\section*{Constant total surface of a hemispherical scallop layer}

\subsection*{Premises and conventions}

A flat Cu pad of area $S$ lies under liquid Sn. The compound $\mathrm{Cu_6Sn_5}$ sits on the pad as separate scallops.

\begin{itemize}
\item Scallop $i$ is a hemisphere of radius $R_i$ with its flat base on the pad.
\item Bases lie inside the pad and do not overlap. They may touch.
\item The covered fraction $\varphi$ is the total base area divided by $S$.
\item $A$ is the total curved area between scallops and liquid. Bases and bare pad are not counted in $A$.
\item $V$ is the total compound volume.
\item The pad plane may recede as Cu is consumed. It stays flat and keeps the area $S$.
\end{itemize}

Two bases that do not overlap have centres at least $R_i+R_j$ apart. The two hemispheres then share at most one point, so each exposes its whole curved surface.

\subsection*{General statement}

One hemisphere, with polar angle $\theta$ and height $z$ above the pad:
\begin{equation}
a=\int_0^{\pi/2}2\pi R^2\sin\theta\,d\theta=2\pi R^2,
\qquad
v=\int_0^R\pi(R^2-z^2)\,dz=\frac{2\pi R^3}{3}.
\label{one}
\end{equation}
The curved area is twice the base area $\pi R^2$, whatever the radius. Sum over the layer with $\sum_i\pi R_i^2=\varphi S$:
\begin{equation}
A=2\varphi S,
\qquad
V=\frac{2}{3}\,\varphi S R_*,
\qquad
R_*=\frac{\sum_i R_i^3}{\sum_i R_i^2}.
\label{general}
\end{equation}
For equal radii $R_*=R$.

Consequence: coarsening that raises $R_*$ at fixed $\varphi$ adds compound volume and leaves $A$ unchanged. Fixed $\varphi$ is a premise. By (\ref{general}), $A$ changes exactly when $\varphi$ changes.

\subsection*{Smallest model: four scallops become one}

Take a square pad of side $L$, so $S=L^2$.

\begin{itemize}
\item State 4: four equal scallops, one in each quarter of the pad, with radius $L/4$.
\item State 1: one scallop touching all four pad edges, with radius $L/2$.
\end{itemize}

\textbf{Why four.} Let the final scallop have radius $L/2$, and let $N$ equal scallops precede it with the same total base area. Each has radius $r=L/(2\sqrt N)$. Their centres lie in a square of side $L-2r$ and must be at least $2r$ apart.

\begin{itemize}
\item $N=2$: the required distance is 0.707 $L$. The diagonal available to the centres is 0.414 $L$. Two do not fit.
\item $N=3$: cut the square of centres into two equal rectangles. One rectangle holds at least two centres, at most its diagonal apart, which is 0.473 $L$. The required distance is 0.577 $L$. Three do not fit.
\item $N=4$: the quarters of the pad hold the four scallops.
\end{itemize}

So four is the smallest number of equal scallops that can precede this final state at constant $A$.

\textbf{Closed form.} From (\ref{one}),
\begin{equation}
A_4=4\cdot2\pi\left(\frac L4\right)^2=\frac{\pi L^2}{2},
\qquad
A_1=2\pi\left(\frac L2\right)^2=\frac{\pi L^2}{2},
\label{areas}
\end{equation}
\begin{equation}
V_4=4\cdot\frac{2\pi}{3}\left(\frac L4\right)^3=\frac{\pi L^3}{24},
\qquad
V_1=\frac{2\pi}{3}\left(\frac L2\right)^3=\frac{\pi L^3}{12}.
\label{volumes}
\end{equation}
The area is the same and the volume doubles.

\textbf{Comparison.} Both states have $\varphi=\pi/4$. Equation (\ref{general}) gives $A=2(\pi/4)L^2=\pi L^2/2$ for both. It gives $V=(\pi/6)L^2R$, which reproduces (\ref{volumes}) at $R=L/4$ and $R=L/2$. The model compares two states and prescribes no path between them.

\textbf{Numbers.} Let $L=$ 4 $\mu$m.

\begin{center}
\begin{tabular}{lcc}
 & State 4 & State 1\\
\hline
Radius ($\mu$m) & 1 & 2\\
Covered fraction $\varphi$ & 0.785 & 0.785\\
Area $A$ ($\mu$m$^2$) & 25.1 & 25.1\\
Volume $V$ ($\mu$m$^3$) & 8.38 & 16.8\\
Mean thickness $V/S$ ($\mu$m) & 0.524 & 1.05\\
\end{tabular}
\end{center}

\subsection*{Where the added volume comes from}

The added compound forms by
\begin{equation}
6\,\mathrm{Cu}+5\,\mathrm{Sn}\rightarrow\mathrm{Cu_6Sn_5}.
\end{equation}
Let $\Omega$ be the compound volume per formula unit. The step from state 4 to state 1 then takes $6(V_1-V_4)/\Omega$ Cu atoms from the pad and $5(V_1-V_4)/\Omega$ Sn atoms from the melt, if the compound lost by vanishing scallops is all redeposited on the survivor. With an assumed $\Omega=$ 0.2 nm$^3$ the model needs 251 billion Cu atoms and 209 billion Sn atoms.

Balance for the survivor, in units of $V_4$:

\begin{itemize}
\item It starts with $1/4$ and ends with $2$, a gain of $7/4$.
\item The three vanished scallops supply $3/4$.
\item New compound supplies $1$.
\end{itemize}

The recycled share of the gain is $3/7$.

For general equal-radius coarsening at fixed $\varphi$, let $R$ grow by a factor $s>1$. The number of scallops falls by $1/s^2$ and the volume rises from $V$ to $sV$. The survivors start with $V/s^2$, and the vanished scallops supply $V(1-1/s^2)$. The recycled share is
\begin{equation}
f(s)=\frac{1-s^{-2}}{s-s^{-2}}=\frac{s^2-1}{s^3-1}=\frac{s+1}{s^2+s+1}.
\label{share}
\end{equation}
At $s=2$ this is $3/7$, as in the model. As $s\rightarrow1$ it tends to $2/3$.

The growth factor $s$ runs from 1 to 6 in the plot of the recycled share $f(s)$, for equal radii at fixed $\varphi$. The share falls steadily from its limit $2/3$, so the more the radius grows, the larger is the part of the survivors' gain that comes from new compound. The vertical line marks the four-to-one model.

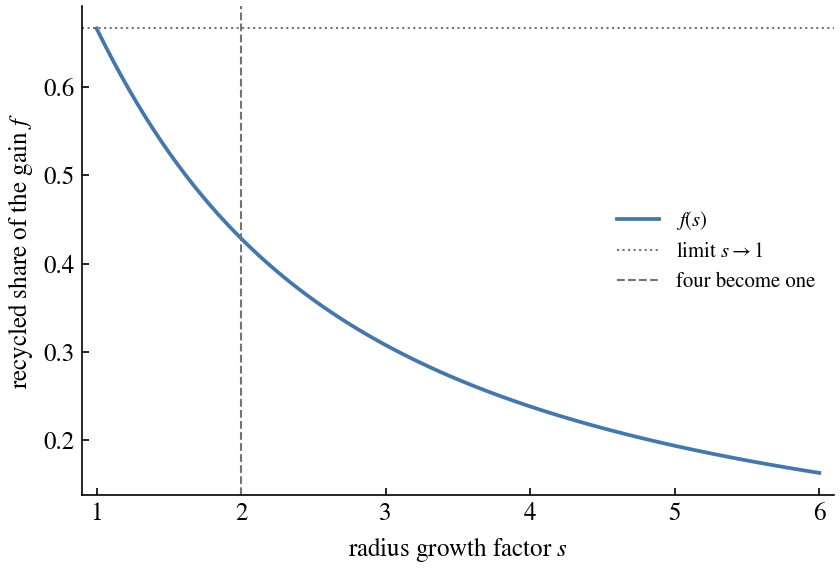

The same limit follows from (\ref{general}). For equal radii $V=AR/3$, so at constant $A$
\begin{equation}
dV=\frac{A}{3}\,dR.
\label{dv}
\end{equation}
The survivors gain $A\,dR$ in a small step. New compound supplies one third of that gain and vanished scallops supply two thirds. In (\ref{dv}) the number of scallops is treated as continuous, which presumes many scallops.

\subsection*{Contrast: the same merger without new compound}

Let the four scallops become one hemisphere at fixed volume $V_4$. Its radius $R_c$ obeys $R_c^3=4(L/4)^3$, so
\begin{equation}
R_c=4^{1/3}\,\frac L4,
\qquad
\frac{A_c}{A_4}=\frac{R_c^2}{4(L/4)^2}=4^{-1/3}.
\end{equation}
The radius is 1.59 $\mu$m and the area falls to 0.630 of its first value. The covered fraction falls by the same factor.

Let the scallop--liquid interface have an energy $\gamma$ per area that depends on neither radius nor orientation. Its total energy $\gamma A$ falls in the closed merger. It stays constant in the step from state 4 to state 1, where the inflow of new compound keeps $\varphi$ fixed.

\subsection*{Approach to full coverage}

\textbf{Equal radii.} Repeat a square pad periodically over the plane. Its bases become a packing of equal discs with the same covered fraction. Thue's theorem bounds that fraction by $\pi/(2\sqrt3)$, so
\begin{equation}
A\le\frac{\pi}{\sqrt3}\,S
\qquad\text{(equal radii)}.
\end{equation}
The value $A=2S$ therefore needs unequal radii.

\textbf{One step towards it.} Add to state 1 a small scallop in each pad corner, touching two edges and the large base. With radius $qL/2$, contact along the pad diagonal requires
\begin{equation}
\sqrt2\,(1-q)=1+q
\quad\Rightarrow\quad
q=3-2\sqrt2.
\end{equation}
The covered fraction and the effective radius become
\begin{equation}
\varphi=\frac\pi4\,(1+4q^2),
\qquad
R_*=\frac L2\,\frac{1+4q^3}{1+4q^2}.
\end{equation}
For the pad above, $R_*=$ 1.83 $\mu$m and $V=$ 17.1 $\mu$m$^3$.

\textbf{The limit.} A finite set of discs inside a square pad leaves bare area. No such disc contains a pad corner, and a finite union of closed discs is closed, so a neighbourhood of the corner stays bare.

An infinite set can fill the pad up to zero area:

\begin{enumerate}
\item Let the bare part, without its boundary, have area $u$. Lay a square grid over it, fine enough that the grid squares wholly inside it have total area of at least $u/2$.
\item Inscribe a disc in each of these squares. The discs cover $\pi/4$ of the squares, hence at least $\pi u/8$.
\item Repeat. After $k$ rounds the bare area is at most $(1-\pi/8)^kS$, which tends to zero.
\end{enumerate}

Then $\varphi=1$, and (\ref{general}) becomes
\begin{equation}
A=2S,
\qquad
V=\frac23\,SR_*.
\label{full}
\end{equation}
The sum in $R_*$ converges, because $\sum R_i^3\le R_{\max}\sum R_i^2$.

\begin{center}
\begin{tabular}{lcc}
Layer & $\varphi$ & $A/S$\\
\hline
State 4 or state 1 & 0.785 & 1.57\\
State 1 with four corner scallops & 0.878 & 1.76\\
Equal radii, hexagonal, unbounded pad & 0.907 & 1.81\\
Infinite filling set & 1 & 2\\
\end{tabular}
\end{center}

\textbf{Coarsening at any of these coverages on a square pad.} Take a pattern of bases on the pad with fraction $\varphi$ and effective radius $R_*$. Shrink it by $1/m$, with $m$ a positive integer, and tile the pad with $m^2$ copies. Base areas scale as $m^2\cdot m^{-2}=1$ and volumes as $m^2\cdot m^{-3}=1/m$:
\begin{equation}
A_m=2\varphi S,
\qquad
V_m=\frac{2}{3m}\,\varphi SR_*.
\label{tiles}
\end{equation}
Going from $m=2$ to $m=1$ doubles the volume at constant area. The four-to-one model is the case of one disc per tile. With the infinite filling set the constant area is $2S$.

\subsection*{Exercises}

\textbf{1.} Nine equal scallops in a three-by-three array become one scallop of radius $L/2$ on the same pad. Find the changes of $A$ and $V$ and the recycled share.

\emph{Solution.} The first radius is $L/6$. The area is $9\cdot2\pi(L/6)^2=\pi L^2/2$ before and after. The radius ratio is $s=3$, so the volume triples. Equation (\ref{share}) gives a recycled share of $4/13$.

\textbf{2.} Replace the hemispheres by spherical caps that meet the pad at an angle $\psi$, measured inside the compound, with $0<\psi\le\pi/2$. Find $A$ at covered fraction $\varphi$.

\emph{Solution.} A cap cut from a sphere of radius $\rho$ has curved area $2\pi\rho^2(1-\cos\psi)$ and base area $\pi\rho^2\sin^2\psi$. Hence
\begin{equation}
A=\frac{2}{1+\cos\psi}\,\varphi S.
\end{equation}
At fixed $\psi$ and $\varphi$ the area is again independent of the radii. At $\psi=\pi/2$ it returns to $2\varphi S$.